Residual overlay of a heated reticle after magnification correction

THE MODEL AND THE QUESTION

A free reticle strip occupies −a ≤ x ≤ a. Its temperature rise above the writing temperature is

T(x) = T₀(1 − x²/a²),

so the rise is T₀ at the centre and zero at both ends. Heating displaces a pattern mark from x to x + u(x). The scanner can change its magnification, which removes a displacement proportional to x. What is the largest placement error left over?

The answer, derived twice below, is

largest |error| at the reticle = 2αT₀a/15, reached at the two ends,
largest |error| at the wafer = 2αT₀a/(15M).

Here α is the linear thermal expansion coefficient and M is the reduction factor of the projection optics along x.

Conventions

• Displacement is positive towards +x. The origin moves with the centre of the strip, so u(0) = 0.
• The scaled position is s = x/a, which runs from −1 to 1.
• A prime means d/dx.
• The strip is an elastic bar with Young's modulus E and cross-section A. Temperature and axial strain are uniform over each cross-section. The axial force N, positive in tension, obeys N = EA(u′ − αT).
• "Free" means that no external force acts along the strip or on its ends.
• The magnification correction is the number m that minimises the integral of (u − mx)² over the strip, with every position weighted equally. The residual is r(x) = u(x) − mx.
• The wafer axis is oriented so that +x on the reticle maps to +x on the wafer.

From reticle to wafer

Let the scanner change its magnification from 1/M to (1 − m)/M. The displaced mark is imaged at (1 − m)(x + u)/M, while its intended image position is x/M. The difference is

(u − mx − mu)/M.

Both m and u/a are of first order in αT₀, so the product mu is of second order. To first order the wafer error is therefore r(x)/M. The remaining work is to find r(x) on the reticle.

The numerical model

Take a model strip standing for a titania-doped silica reticle, with an assumed constant expansion coefficient α = 10⁻⁸ K⁻¹. The central rise is T₀ = 2 K, the half-length is a = 60 mm, and the reduction factor is M = 4. The numbers computed below belong to this model.

Pause and predict. The centre is hotter than the ends. After the best magnification has been removed, do the end marks sit too far out or too far in? Write down a choice before reading on.

ROUTE 1: FIND THE DISPLACEMENT, THEN FIT A LINE

Step 1. The local strain

No external force acts along the strip, so the axial force cannot change with x: N′ = 0. No force acts on the ends, so N(±a) = 0. Together these give N = 0 everywhere, and the force law reduces to

u′ = αT(x) = αT₀(1 − x²/a²).

Each short piece expands according to its own temperature.

Pause and predict. The strain is an even function of x and u(0) = 0. Which powers of x can appear in u?

Step 2. The displacement

Integration from the centre gives odd powers:

u(x) = αT₀[x − x³/(3a²)].

At the right-hand end this is

u(a) = αT₀a(1 − 1/3) = 2αT₀a/3.

In the model strip the end moves outwards by 0.800 nm before any correction.

The term in x looks like a magnification αT₀. It would be a mistake to remove that term and call the cubic term the residual, because the cubic term also has a part that a straight line can imitate. The fit has to decide how much.

Step 3. The least-squares condition

Define the squared error

Q(m) = ∫ (u − mx)² dx, from −a to a.

Its derivative is

dQ/dm = −2 ∫ x(u − mx) dx,

and its second derivative, 2∫x² dx, is positive. The zero of dQ/dm is therefore the minimum:

m = ∫ xu dx / ∫ x² dx.

Pause and predict. Will m be larger or smaller than αT₀, the strain at the centre?

Step 4. The fitted magnification

The two integrals needed are

∫ x² dx = 2a³/3,
∫ x⁴ dx = 2a⁵/5.

The numerator is

∫ xu dx = αT₀[2a³/3 − (1/(3a²))(2a⁵/5)]
= αT₀a³(2/3 − 2/15)
= 8αT₀a³/15.

Division by 2a³/3 gives

m = 4αT₀/5.

The fitted magnification is smaller than the central strain, because the cubic term pulls the outer marks inwards relative to the line αT₀x. In the model strip, m is 16 parts per billion.

Would a uniform shift of the image improve the fit further? The residual is odd, so its integral over the strip vanishes. Subtracting a shift c changes the squared error from ∫r² dx to ∫r² dx + 2ac². The best shift is c = 0, and the result is the same whether or not the scanner may also translate the image.

Step 5. The residual

Subtract the fitted line:

r(x) = αT₀[x − x³/(3a²)] − 4αT₀x/5
= αT₀[x/5 − x³/(3a²)].

In the scaled position,

r = αT₀a(s/5 − s³/3).

Pause and predict. Where can |r| be largest? List every candidate before calculating.

Step 6. Compare the candidates

A largest value on a closed interval lies at an end or where the derivative vanishes. The derivative with respect to s is

dr/ds = αT₀a(1/5 − s²),

which vanishes at s = ±1/√5. At the positive interior point,

r = αT₀a[1/(5√5) − 1/(15√5)]
= 2αT₀a/(15√5).

At the right-hand end,

r(a) = αT₀a(1/5 − 1/3) = −2αT₀a/15.

The end value is larger in magnitude by the factor √5. Since r is odd, the left-hand end has the same magnitude with the opposite sign. Thus

largest |r| = 2αT₀a/15.

The sign settles the first prediction: after correction, the end marks sit too far in. The fitted line assigns the end a displacement 4αT₀a/5, whereas the end moves by 2αT₀a/3. The correction takes away more than the end received.

For the model strip, the right-hand end has a residual of −0.160 nm on the reticle, and the positive interior peak is 0.0716 nm. Division by M gives −0.0400 nm at the wafer for the right-hand end.

From the centre to the right, the residual climbs to a modest peak at x = a/√5, then falls through zero to its largest magnitude at the end; the left half repeats this with the opposite sign. The curve is r(x) on the reticle after the least-squares magnification has been removed, with α = 10⁻⁸ K⁻¹, T₀ = 2 K and a = 60 mm.

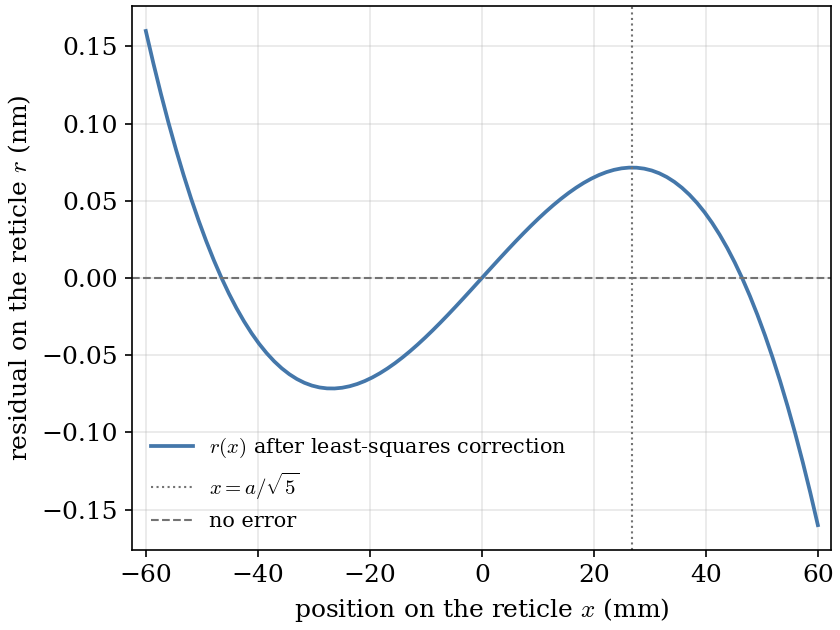

Step 7. A check on the whole curve

The mean of r² over the strip is

(αT₀a)² ∫ (s/5 − s³/3)² ds, from 0 to 1
= (αT₀a)²(1/75 − 2/75 + 1/63)
= 4(αT₀a)²/(7 × 15²).

Its square root is 2αT₀a/(15√7). The end error is therefore √7 times the root-mean-square residual. In the model the root-mean-square residual is 0.0151 nm at the wafer.

ROUTE 2: WEIGH THE TEMPERATURE WITH DUMMY FORCES

This route does not construct the displacement curve. It applies imaginary forces to a cold copy of the strip and uses their work to read off the required displacements. Begin again from the force law and the free ends.

Step 1. A reciprocity relation

Apply to the cold strip a dummy force f(x) per unit length whose total is zero. Let N*(x) be the axial force it produces. Balance of a short slice gives N*′ = −f, with N* = 0 just outside the loaded region at either end.

Now let the dummy forces act through the displacement u of the heated strip. Integration by parts gives

∫ fu dx = −∫ N*′u dx = ∫ N*u′ dx.

The force law of the heated strip is u′ = αT + N/(EA), so

∫ fu dx = ∫ N*αT dx + ∫ N*N/(EA) dx.

Pause and predict. What happens to the last integral if the heated strip carries no external load?

The quantity N*/(EA) is the strain v′ of the cold strip under the dummy load. The last integral is therefore ∫Nv′ dx. Integrating by parts moves the derivative to N, giving the boundary value of Nv minus ∫N′v dx. Both vanish, because the heated strip has free ends and no axial load. What remains is

∫ fu dx = ∫ N*αT dx.

A weighted displacement on the left has become a weighted temperature on the right. The weight is the axial force made by the dummy load.

Step 2. Read the distance between two marks

Apply a force −F at x₁ and +F at x₂, with x₂ > x₁. The strip then carries tension F between the two points and none outside them. The work of the pair is F[u(x₂) − u(x₁)]. Reciprocity gives

u(x₂) − u(x₁) = ∫ αT dx, from x₁ to x₂.

Because T is even and u(0) = 0, the two ends move symmetrically and u(−a) = −u(a). Put the pair at the ends and convert to the scaled position:

u(a) = (a/2) ∫ αT ds, from −1 to 1.

Step 3. State least squares as orthogonality

Suppose m has been chosen so that ∫xr dx = 0. Changing m by an amount c changes the residual to r − cx, and its squared error becomes

∫ (r − cx)² dx = ∫ r² dx + c² ∫ x² dx.

The cross term has vanished, so any nonzero c makes the error larger. The condition ∫xr dx = 0 therefore identifies the least-squares correction, and it requires

m = ∫ xu dx / (2a³/3).

Pause and predict. Which dummy load has the work ∫xu dx, and where does it stretch the strip most?

Step 4. Read the magnification

Choose f = qx, where the constant q gives f its units. This load pulls outwards on both halves and has zero total. The tension at x must balance the load to its right:

N*(x) = ∫ qy dy, from x to a
= q(a² − x²)/2.

The tension is greatest at the centre and zero at the ends. Reciprocity, after division by q, gives

∫ xu dx = (1/2) ∫ (a² − x²)αT dx.

Hence

m = (3/4) ∫ (1 − s²)αT ds, from −1 to 1.

A uniform rise provides a check. The integral of 1 − s² is 4/3, so m = αT, as it must be when every piece expands equally.

For the parabolic rise,

m = (3/4)αT₀ ∫ (1 − s²)² ds
= (3/4)αT₀(16/15)
= 4αT₀/5.

The fitted magnification gives the hot centre more weight than the ends. The end displacement of Step 2 weighs all positions equally. The residual at the right-hand end is a times the equal-weight average of αT minus the centre-weighted one.

Step 5. Read the end error

Subtract am from u(a):

r(a) = (a/2) ∫ αT[1 − (3/2)(1 − s²)] ds
= (a/2) ∫ αT(3s² − 1)/2 ds, from −1 to 1.

The factor (3s² − 1)/2 is the second Legendre polynomial P₂(s). Its integral is zero, so a uniform temperature rise leaves no end error. It is negative for s² < 1/3 and positive for s² > 1/3.

Pause and predict. What sign follows when the hottest part is the centre?

Insert the parabolic temperature:

r(a) = (αT₀a/4) ∫ (1 − s²)(3s² − 1) ds
= (αT₀a/4) ∫ (−1 + 4s² − 3s⁴) ds
= (αT₀a/4)(−2 + 8/3 − 6/5)
= (αT₀a/4)(−8/15)
= −2αT₀a/15.

The centre receives negative weight, and the end error is negative: the right-hand mark sits too far in.

Step 6. Show that no interior mark does worse

Subtract m(x₂ − x₁) from the two-mark relation of Step 2:

r(x₂) − r(x₁) = ∫ (αT − m) dx, from x₁ to x₂.

With m = 4αT₀/5, the integrand is αT₀(1/5 − s²). Start at the centre, where r = 0, and move right. The residual rises until s = 1/√5 and falls thereafter.

During the rise, the integrand never exceeds αT₀/5. The distance covered is a/√5. The peak can therefore be no higher than

αT₀a/(5√5).

Since √5 > 3/2, this bound is less than 2αT₀a/15. Beyond the peak, r decreases steadily to its end value −2αT₀a/15, so no value there is more negative than the end value. The left half follows from r(−x) = −r(x). The largest magnitude is again

2αT₀a/15 on the reticle, or 2αT₀a/(15M) on the wafer.

Try one change before moving on. Let the strip instead be cool at the centre and warm at the ends, with T = T₀s². What is the new end error?

Write T₀s² = T₀ − T₀(1 − s²). The uniform part leaves no residual, and the second part reverses the previous one. The right-hand end error is +2αT₀a/15: the mark now sits too far out.

WHAT EACH ROUTE ASSUMES

Shared premises

Both routes use the bar model, free ends, small strains, a constant α and the stated parabolic temperature. Both keep first-order terms in αT₀ when passing to the wafer. Both use a continuous fit with equal weight along the full strip.

The fitting rule affects the coefficient. Suppose m were set to 3αT₀/4 instead. The residual would be

αT₀a(s/4 − s³/3) = −(αT₀a/12)(4s³ − 3s).

With s = cos θ, the last bracket is cos 3θ, so the largest magnitude is αT₀a/12. This is smaller than 2αT₀a/15. Least squares minimises the mean square error, and here that choice does not minimise the largest error.

Route 1

Route 1 assumes that the force law and axial equilibrium hold at each position. They give N = 0 and hence the local strain αT. The route then needs the complete displacement curve, from which it obtains both the fit and the position of the largest error. The stiffness EA drops out as soon as N = 0, so it may vary along the strip provided it stays positive.

Route 2

Route 2 assumes a linear elastic response, so that the cold strip under the dummy load has strain N*/(EA). The same positive EA(x) must apply to the heated and cold strips; it may vary with x. Equilibrium enters through work, without first solving for N.

The formula for r(a) in Step 5 holds for any integrable even temperature profile under the shared mechanical and fitting premises. The proof that the end error is the largest uses more: it relies on the parabolic profile through the value of m and the sign of αT − m.